# From the anisotropic Kondo model to the Ohmic spin-boson model

## 1. Premises and the two Hamiltonians

I want to rewrite a magnetic impurity in a metal as a two-level system coupled linearly to oscillators, and then to find its temperature scale. I use four premises.

1. The impurity has spin 1/2 and couples by contact exchange to one channel of noninteracting electrons. The band is flat and symmetric about the Fermi level.
2. A magnetic field $B$ along $z$ acts on the impurity alone.
3. The thermal and Zeeman energies are small compared with the cutoff energy. The transverse exchange obeys $\rho J_\perp\ll1$, with $\rho$ the density of states per spin. The longitudinal exchange $J_z$ may have any finite value.
4. Two short-distance regularisations count as the same low-energy model if their one-electron scattering at the Fermi level agrees through first order in $J_\perp$, with the scattering phases followed continuously from zero coupling. The cutoff of the regularisation that I bosonise is a parameter of the model.

I place the incoming wave of the channel at $x<0$ and the outgoing wave at $x>0$. The electrons are then right-movers $\psi_s(x)$ with velocity $v$ and spin label $s=\pm1$, on a ring of length $L\to\infty$. Per unit length, $\rho=1/(2\pi\hbar v)$, and the products $\rho J_z$ and $\rho J_\perp$ are pure numbers. With the impurity spin $\mathbf S=\boldsymbol\sigma/2$ and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$, the Kondo Hamiltonian is

$$
\begin{aligned}
H_K={}&-i\hbar v\sum_s\int dx\,\psi_s^\dagger\partial_x\psi_s+\frac{J_z}{4}\sigma_z\sum_s s\,\psi_s^\dagger(0)\psi_s(0)\\
&+\frac{J_\perp}{2}\left[\sigma_+\psi_\downarrow^\dagger(0)\psi_\uparrow(0)+\text{h.c.}\right]+\frac{g\mu_BB}{2}\sigma_z .
\end{aligned}\tag{1}
$$

The exchange terms equal $J_zS_zs_z+J_\perp(S_xs_x+S_ys_y)$, where $\mathbf s$ is the electron spin density at the origin. Thus $J_z>0$ is antiferromagnetic. Rotating the impurity spin by $\pi$ about $z$ reverses the sign of $J_\perp$, so I take $J_\perp>0$.

My target is the spin-boson Hamiltonian, with Pauli matrices $\tau_i$ and oscillators $b_q$:

$$
H_{SB}=-\frac{\hbar\Delta}{2}\tau_x+\frac{\hbar\epsilon}{2}\tau_z+\sum_q\hbar\omega_qb_q^\dagger b_q+\frac{\tau_z}{2}\sum_q\hbar\lambda_q(b_q+b_q^\dagger).\tag{2}
$$

I call the bath Ohmic, with strength $\alpha$ and cutoff $\omega_c$, when

$$
G(\omega)\equiv\sum_q\lambda_q^2\,\delta_D(\omega-\omega_q)=2\alpha\,\omega\,e^{-\omega/\omega_c}.\tag{3}
$$

Here $\delta_D$ is the Dirac function; the plain letter $\delta$ is reserved for a scattering phase.

## 2. Scattering at the Fermi level

At $J_\perp=0$ the operator $\sigma_z$ is conserved, with eigenvalue $\sigma=\pm1$. An electron of spin $s$ then sees a contact potential of strength $V=s\sigma J_z/4$. For a band extending from $-D$ to $D$, the local Green function at the Fermi level is

$$
R_0=\lim_{\eta\to0^+}\rho\int_{-D}^{D}\frac{d\xi}{i\eta-\xi}=-i\pi\rho ,
$$

because the real part cancels by the symmetry of the band. For an incoming wave of unit amplitude, the Lippmann–Schwinger equation gives the amplitude at the impurity as $\varphi(0)=1+R_0V\varphi(0)$. The outgoing amplitude is $\mathcal S=1-2\pi i\rho V\varphi(0)$. Solving,

$$
\varphi(0)=\frac{1}{1+i\pi\rho V},\qquad \mathcal S=\frac{1-i\pi\rho V}{1+i\pi\rho V}=e^{-2i\arctan(\pi\rho V)}.\tag{4}
$$

I define

$$
\tan\delta=\frac{\pi\rho J_z}{4},\qquad -\frac\pi2<\delta<\frac\pi2,\tag{5}
$$

so that $\varphi(0)=\cos\delta\,e^{-is\sigma\delta}$ and $\mathcal S=e^{-2is\sigma\delta}$.

Bosonisation requires an unbounded linear spectrum, so the cutoff has to move from the band into the interaction. I therefore solve the same problem for a potential $\tilde Vf(x)$, where $f$ is narrow, even and of unit area. Tildes mark the couplings of this second regularisation. At the Fermi level the wave equation is $-i\hbar v\varphi'+\tilde Vf\varphi=0$, with the solution

$$
\varphi(x)=\exp\left[-2\pi i\rho\tilde V\int_{-\infty}^{x}f(x')\,dx'\right].
$$

Half the area of $f$ lies to the left of the origin, so $\varphi(0)=e^{-i\pi\rho\tilde V}$ and $\mathcal S=e^{-2\pi i\rho\tilde V}$. The phase is now linear in the coupling, and the amplitude at the impurity has modulus one.

Premise 4 gives two conditions. First, the outgoing amplitudes must agree, which fixes $\tilde J_z$ up to multiples of $4/\rho$; following the phases continuously from zero coupling selects the branch that vanishes at $J_z=0$. Second, the spin-flip amplitudes must agree. To first order, the flip amplitude is $J_\perp/2$ times the initial and final wave amplitudes at the origin. Both states have $s\sigma=-1$, and each supplies a modulus $\cos\delta$ in the first regularisation and a modulus one in the second; their phases already agree. Hence

$$
\frac{\pi\rho\tilde J_z}{4}=\delta,\qquad \tilde J_\perp=J_\perp\cos^2\delta .\tag{6}
$$

I can check this in the eigenchannels of the exchange. For one electron and the impurity, the exchange operator has the eigenvalue $J_z/4$ twice and the eigenvalues $-J_z/4\pm J_\perp/2$ once each. By (4), the last two scatter with the phases

$$
\arctan\left(-\tan\delta\pm\frac{\pi\rho J_\perp}{2}\right)=-\delta\pm\frac{\pi\rho J_\perp}{2}\cos^2\delta+O(J_\perp^2).
$$

Through first order this equals $\pi\rho(-\tilde J_z/4\pm\tilde J_\perp/2)$, as (6) requires.

## 3. Bosonising the spin density

I write $\psi_s(x)=L^{-1/2}\sum_ke^{ikx}c_{ks}$. For $q=2\pi n/L$ with $n=1,2,\dots$, I define

$$
b_{qs}^\dagger=\sqrt{\frac{2\pi}{Lq}}\sum_kc^\dagger_{k+q,s}c_{ks},\qquad \omega_q=vq,\qquad w_q=\sqrt{\frac{2\pi}{Lq}}\,e^{-aq/2}.
$$

The length $a$ is the cutoff of premise 4, and I set $\omega_c=v/a$. For $L\to\infty$, mode sums become integrals according to

$$
\sum_qw_q^2\,(\cdots)\;\to\;\int_0^\infty\frac{d\omega}{\omega}\,e^{-\omega/\omega_c}\,(\cdots).\tag{7}
$$

I use the bosonisation theorem for a chiral field with an unbounded linear spectrum. It states that the $b_{qs}$ are canonical bosons, that the kinetic energy is $\sum_{qs}\hbar\omega_qb_{qs}^\dagger b_{qs}$, and that the normal-ordered density and the field at the origin are

$$
n_s(0)=\frac1{2\pi}\sum_qq\,w_q\,(b_{qs}+b_{qs}^\dagger),\qquad \psi_s(0)=\frac{F_s}{\sqrt{2\pi a}}\,e^{A_s},\tag{8}
$$

with $A_s=\sum_qw_q(b_{qs}-b_{qs}^\dagger)$. I have dropped the particle-number terms of order $1/L$, which vanish in the limit taken. The Klein factor $F_s$ is unitary, removes one electron of spin $s$, commutes with the bosons and anticommutes with the Klein factor of the opposite spin. The factor $e^{-aq/2}$ in the density smears it with a normalised Lorentzian of half-width $a/2$. This is the function $f$ of Section 2, so the couplings to use are those of (6).

The sign in the exponent of (8) will decide which sign of $J_z$ gives $\alpha<1$, so I check it. The fermion algebra gives $[b_{qs},\psi_s(0)]=-\sqrt{2\pi/Lq}\,\psi_s(0)$. The boson algebra gives $[b_{qs},e^{A_s}]=-w_qe^{A_s}$. These agree for $aq\to0$.

Next I form spin modes $b_q=(b_{q\uparrow}-b_{q\downarrow})/\sqrt2$ and charge modes $(b_{q\uparrow}+b_{q\downarrow})/\sqrt2$. The transformation is orthogonal, so both sets are canonical and the kinetic energy splits into two sums. With the anti-Hermitian operator $A=\sum_qw_q(b_q-b_q^\dagger)$, equation (8) gives

$$
n_\uparrow(0)-n_\downarrow(0)=\frac{\sqrt2}{2\pi}\sum_qq\,w_q(b_q+b_q^\dagger),\qquad
\psi_\downarrow^\dagger(0)\psi_\uparrow(0)=\frac{F_\downarrow^\dagger F_\uparrow}{2\pi a}\,e^{\sqrt2A}.
$$

The charge modes appear in neither expression. They decouple from the impurity, and I omit them.

The product $F_\downarrow^\dagger F_\uparrow$ is unitary and commutes with the bosons and with $\boldsymbol\sigma$. I absorb it by defining

$$
\tau_+=-\sigma_+F_\downarrow^\dagger F_\uparrow,\qquad \tau_-=\tau_+^\dagger,\qquad \tau_z=\sigma_z .
$$

Then $\tau_\pm^2=0$ and $\tau_\pm\tau_\mp=\sigma_\pm\sigma_\mp$, so the $\tau_i$ obey the Pauli algebra.

Two coefficients remain to be evaluated. From (6) and $\rho=1/(2\pi\hbar v)$, the longitudinal one is $\tilde J_z/4=2\hbar v\delta$. The transverse one is $\tilde J_\perp/(4\pi a)=\hbar\omega_c\rho\tilde J_\perp/2$. I introduce the abbreviations

$$
\gamma_0=\frac{\sqrt2\,\delta}{\pi},\qquad \Delta=\omega_c\rho J_\perp\cos^2\delta,\qquad \hbar\epsilon=g\mu_BB,
$$

and the Hamiltonian becomes

$$
\begin{aligned}
H={}&\sum_q\hbar\omega_qb_q^\dagger b_q+\gamma_0\tau_z\sum_q\hbar\omega_qw_q(b_q+b_q^\dagger)\\
&-\frac{\hbar\Delta}{2}\left(\tau_+e^{\sqrt2A}+\text{h.c.}\right)+\frac{\hbar\epsilon}{2}\tau_z .
\end{aligned}\tag{9}
$$

## 4. The canonical rotation

Equation (9) differs from (2) in the exponential attached to the spin flip. To remove it I rotate the spin about $z$ through an angle that depends on the bosons:

$$
U_\gamma=e^{-\gamma\tau_zA},\qquad \gamma\ \text{real}.
$$

This operator is unitary because $A^\dagger=-A$, and it commutes with $\tau_z$ and with $A$. The commutator $[A,b_q]=w_q$ is a number, so the Baker–Hausdorff series for $b_q$ stops after the first commutator. For the spin I use $\tau_z\tau_+=\tau_+=-\tau_+\tau_z$. The results are

$$
U_\gamma b_qU_\gamma^\dagger=b_q-\gamma w_q\tau_z,\qquad U_\gamma\tau_+U_\gamma^\dagger=\tau_+e^{-2\gamma A}.
$$

With $\tau_z^2=1$, the two boson terms of (9) transform as

$$
b_q^\dagger b_q\to b_q^\dagger b_q-\gamma w_q\tau_z(b_q+b_q^\dagger)+\gamma^2w_q^2,
$$

$$
\tau_z(b_q+b_q^\dagger)\to\tau_z(b_q+b_q^\dagger)-2\gamma w_q .
$$

By (7), $\sum_q\omega_qw_q^2=\omega_c$. Collecting terms,

$$
\begin{aligned}
U_\gamma HU_\gamma^\dagger={}&\sum_q\hbar\omega_qb_q^\dagger b_q+(\gamma_0-\gamma)\,\tau_z\sum_q\hbar\omega_qw_q(b_q+b_q^\dagger)\\
&-\frac{\hbar\Delta}{2}\left(\tau_+e^{(\sqrt2-2\gamma)A}+\text{h.c.}\right)+\frac{\hbar\epsilon}{2}\tau_z+\gamma(\gamma-2\gamma_0)\hbar\omega_c .
\end{aligned}\tag{10}
$$

The choice $\gamma=1/\sqrt2$ removes the exponential and leaves $\tau_++\tau_-=\tau_x$. Apart from the constant $(1/2-2\delta/\pi)\hbar\omega_c$, equation (10) is then the spin-boson Hamiltonian (2), with

$$
\lambda_q=2\left(\gamma_0-\frac1{\sqrt2}\right)\omega_qw_q=-\sqrt2\left(1-\frac{2\delta}{\pi}\right)\omega_qw_q .
$$

Inserting this in the definition of $G$ and using (7), I find

$$
G(\omega)=2\left(1-\frac{2\delta}{\pi}\right)^2\omega\,e^{-\omega/\omega_c}.
$$

This has the Ohmic form (3). Under premises 1 to 4, the mapping is therefore

$$
\boxed{\;\frac{\Delta}{\omega_c}=\rho J_\perp\cos^2\delta,\qquad \alpha=\left(1-\frac{2\delta}{\pi}\right)^2,\qquad \hbar\epsilon=g\mu_BB,\qquad \tan\delta=\frac{\pi\rho J_z}{4}.\;}\tag{11}
$$

Because $U_\gamma$ leaves $\tau_z=\sigma_z$ unchanged, the impurity magnetisation and the equilibrium correlation functions of $\sigma_z$ equal those of $\tau_z$ in the spin-boson model.

As $J_z$ rises from $-\infty$ to $+\infty$, the phase $\delta$ rises from $-\pi/2$ to $\pi/2$, and $1-2\delta/\pi$ falls monotonically from 2 to 0. Antiferromagnetic coupling thus corresponds to $0<\alpha<1$, and ferromagnetic coupling to $1<\alpha<4$. The boundary $\alpha=1$ lies at $J_z=0$, and expanding (11) there gives $\alpha=1-\rho J_z+O(J_z^2)$.

## 5. The correlation between two spin flips

To expand in $\Delta$, I use (10) again, now with $\gamma=\gamma_0$. The linear coupling vanishes, and the exponent of the flip term becomes $(\sqrt2-2\gamma_0)A=\sqrt{2\alpha}\,A$. At $\Delta=0$ the spin and the bosons are then independent.

Let $t$ be imaginary time and $\theta=\hbar/k_BT$. For free bosons with Bose occupations $N_q$,

$$
\langle A(t)A(0)\rangle=-\sum_qw_q^2\left[(1+N_q)e^{-\omega_qt}+N_qe^{\omega_qt}\right].
$$

The thermal state is Gaussian, so for $0\le t\le\theta$

$$
\left\langle e^{\sqrt{2\alpha}A(t)}e^{-\sqrt{2\alpha}A(0)}\right\rangle=e^{-2\alpha Q(t)},\qquad Q(t)=\langle A(t)A(0)\rangle-\langle A^2\rangle .
$$

Inserting $N_q=1/(e^{\omega_q\theta}-1)$ and using (7),

$$
Q(t)=\int_0^\infty\frac{d\omega}{\omega}\,e^{-\omega/\omega_c}\,\frac{(1-e^{-\omega t})(1-e^{-\omega(\theta-t)})}{1-e^{-\omega\theta}} .\tag{12}
$$

At $T=0$ this is a Frullani integral, and $Q=\ln(1+\omega_ct)$. The correlator of the flip term is then $(\hbar\Delta/2)^2(1+\omega_ct)^{-2\alpha}$.

This gives me a check on the prefactors. At $J_z=0$ I can evaluate the same correlator with free fermions. The particle and the hole each contribute $\int_0^\infty e^{-k(a+vt)}dk/2\pi$, so Wick's theorem gives

$$
\frac{(J_\perp/2)^2}{[2\pi(a+vt)]^2}=\left(\frac{\hbar\omega_c\rho J_\perp}{2}\right)^2(1+\omega_ct)^{-2}.
$$

This matches (11) at $\delta=0$, where $\alpha=1$ and $\Delta=\omega_c\rho J_\perp$.

For $\omega_ct\gg1$ the correlator is proportional to $(\rho\tilde J_\perp)^2\omega_c^{2-2\alpha}t^{-2\alpha}$. In this long-time tail, and for $\alpha\ne1$, a constant factor in $\tilde J_\perp$ can therefore be traded for a rescaling of $\omega_c$. The factor $\cos^2\delta$ in (11) is tied to the matching rule and cutoff of premise 4.

For $T>0$ I set $u=t/\theta$ and $\kappa=1/(\omega_c\theta)$. I expand the denominator of (12) as a geometric series and apply the Frullani integral to each term. Euler's product for the gamma function then gives

$$
e^{-Q}=\prod_{m=0}^\infty\frac{(m+\kappa)(m+\kappa+1)}{(m+\kappa+u)(m+\kappa+1-u)}=\frac{\Gamma(\kappa+u)\,\Gamma(1+\kappa-u)}{\Gamma(\kappa)\,\Gamma(1+\kappa)} .\tag{13}
$$

By the reflection formula, $e^{-Q}/\kappa\to\pi/\sin\pi u$ as $\kappa\to0$.

## 6. The Kondo scale

I locate the Kondo scale through the departure of the impurity susceptibility from Curie's law. The trace that defines the partition function $Z$ requires an even number of flips. A pair of flips separated by $t$ has the weight $(\Delta/2)^2e^{-2\alpha Q(t)}$, and the first flip can lie anywhere in an interval of length $\theta-t$. Summing over the initial spin direction supplies the factor $2\cosh[\epsilon(\theta/2-t)]$.

This factor and $Q$ are both symmetric under $t\to\theta-t$, so I may replace $\theta-t$ by its symmetric part $\theta/2$. With $Z_0$ a field-independent factor,

$$
\frac{Z}{Z_0}=2\cosh\frac{\epsilon\theta}{2}+\frac{\Delta^2\theta}{4}\int_0^\theta dt\,e^{-2\alpha Q(t)}\cosh\left[\epsilon\left(\frac\theta2-t\right)\right]+O(\Delta^4).\tag{14}
$$

The susceptibility of the moment $-g\mu_BS_z$ is $\chi=k_BT\,\partial_B^2\ln Z$ at $B=0$. The first term of (14) gives the Curie value $\chi_C=(g\mu_B)^2/(4k_BT)$. For the second I need

$$
\left.\frac{\partial^2}{\partial\epsilon^2}\,\frac{\cosh[\epsilon(\theta/2-t)]}{\cosh(\epsilon\theta/2)}\right|_{\epsilon=0}=-t(\theta-t).
$$

It follows that

$$
\frac{\chi}{\chi_C}=1-r(T)+O(\Delta^4),\qquad r(T)=\frac{(\Delta\theta)^2}{2}\int_0^1du\,u(1-u)\,e^{-2\alpha Q}.\tag{15}
$$

At $\alpha=0$ this gives $r=(\Delta\theta)^2/12$. That agrees with the expansion of $\chi/\chi_C=\tanh(\Delta\theta/2)/(\Delta\theta/2)$ for an isolated two-level system.

**Ferromagnetic side, $\alpha>1$.** As $T\to0$, the two ends of the integral in (15) contribute equally, each with $Q\to\ln(1+\omega_ct)$. Thus

$$
r\to\Delta^2\int_0^\infty\frac{t\,dt}{(1+\omega_ct)^{2\alpha}}=\frac{(\Delta/\omega_c)^2}{(2\alpha-1)(2\alpha-2)} .
$$

The correction tends to a constant. At this order the susceptibility keeps its $1/T$ form, with a reduced Curie constant.

**Antiferromagnetic side, $\alpha<1$.** By (13), $e^{-Q}/\kappa$ is bounded by a constant times $1/[u(1-u)]$ for $\kappa\le1$. The resulting bound $[u(1-u)]^{1-2\alpha}$ on the integrand is integrable, so I may take $\kappa\to0$ under the integral:

$$
r\to I(\alpha)\,(\Delta\theta)^2(\omega_c\theta)^{-2\alpha},\qquad I(\alpha)=\frac12\int_0^1du\,u(1-u)\left(\frac{\pi}{\sin\pi u}\right)^{2\alpha}.\tag{16}
$$

The parameters $\Delta$ and $\omega_c$ enter through the single combination $\Delta^2\omega_c^{-2\alpha}$. I write it as $\Delta_r^{2-2\alpha}$, which defines the renormalised tunnelling frequency

$$
\Delta_r=\Delta\left(\frac{\Delta}{\omega_c}\right)^{\alpha/(1-\alpha)}=\omega_c\left(\rho J_\perp\cos^2\delta\right)^{1/(1-\alpha)}.\tag{17}
$$

The limit in (16) is then $\omega_c\to\infty$ at fixed $\alpha$, $\Delta_r$ and $T$. In it, $r=I(\alpha)(\hbar\Delta_r/k_BT)^{2-2\alpha}$ grows without bound on cooling. I define the Kondo temperature $T_K$ as the temperature at which this second-order term equals the Curie term:

$$
\boxed{\;r(T)=\left(\frac{T_K}{T}\right)^{2-2\alpha},\qquad k_BT_K=I(\alpha)^{1/(2-2\alpha)}\,\hbar\Delta_r .\;}\tag{18}
$$

Choosing another fixed threshold for $r$ would multiply $T_K$ by a function of $\alpha$ and leave the proportionality to $\Delta_r$ intact. This is the meaning of $k_BT_K\sim\hbar\Delta_r$. Equation (18) rests on premises 1 to 4, on $J_z>0$ and on the limit just stated. Its use for $\chi$ in (15) requires $r\ll1$.

## 7. Numerical illustration

I take a model of a magnetic impurity in a metal contact, a system of the kind of Fe in Au. I assume spin 1/2 and one channel, with the assumed parameters $\rho J_z=$ 0.4, $\rho J_\perp=$ 0.04, $\hbar\omega_c=$ 1 eV and $g=$ 2. The results belong to this model and are not material data for Fe in Au.

| Quantity | Equation | Value |
|---|---|---|
| Phase $\delta$ | (5) | 0.304 rad |
| Factor $\cos^2\delta$ | (6) | 0.910 |
| Ohmic strength $\alpha$ | (11) | 0.650 |
| Ratio $\Delta/\omega_c$ | (11) | 0.0364 |
| Bare tunnelling energy $\hbar\Delta$ | (11) | 36.4 meV |
| Renormalised energy $\hbar\Delta_r$ | (17) | 0.0775 meV |
| Integral $I(\alpha)$ | (16) | 0.794 |
| Ratio $k_BT_K/\hbar\Delta_r$ | (18) | 0.719 |
| Kondo temperature $T_K$ | (18) | 0.647 K |

The antiferromagnetic exchange gives $\alpha<1$, and the bath reduces the tunnelling frequency by a factor of 470. A field of 1 T acts as a bias $\hbar\epsilon=$ 0.116 meV. The bias equals $\hbar\Delta_r$ at a field of 0.669 T.

In zero field at $T=$ 20 K, the cutoff parameter is $\kappa=$ 0.00172. The limiting form (18) gives $r=$ 0.091, and the integral (15) with the finite-cutoff kernel (13) gives $r=$ 0.085. With the latter value, the susceptibility of the model impurity through second order in $J_\perp$ is 0.91 times its Curie value.

I compare the limiting form (18) with the finite-cutoff integral (15) as functions of temperature, at fixed $\rho J_z=$ 0.4, $\rho J_\perp=$ 0.04 and $\hbar\omega_c=$ 1 eV. On cooling, the finite-cutoff result approaches the power law of exponent $2-2\alpha=$ 0.70 from below, and the two curves nearly coincide where they reach $r=1$ at $T_K=$ 0.647 K. They describe the susceptibility, through $\chi/\chi_C\approx1-r$, only well above $T_K$, where $r\ll1$.

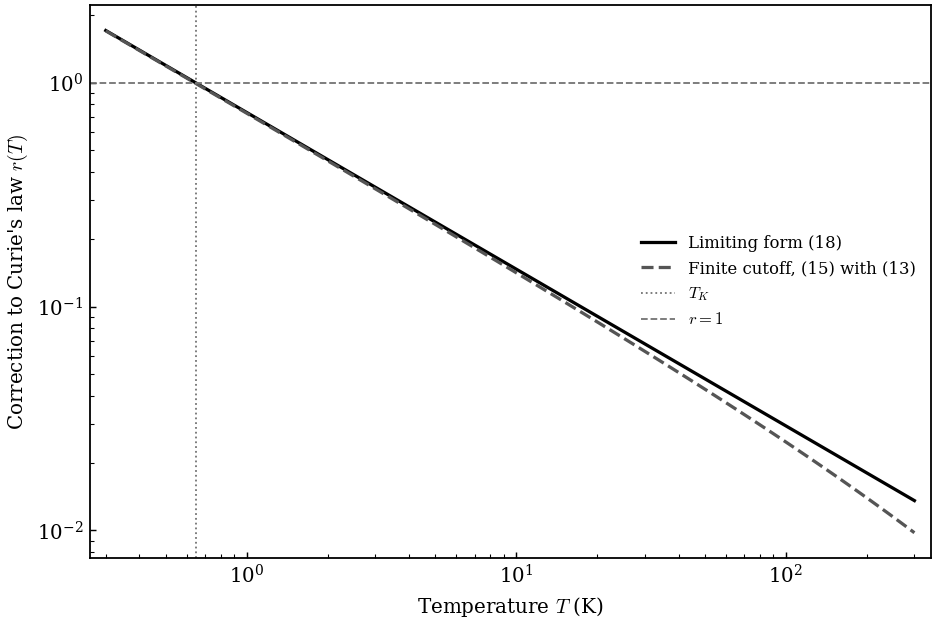

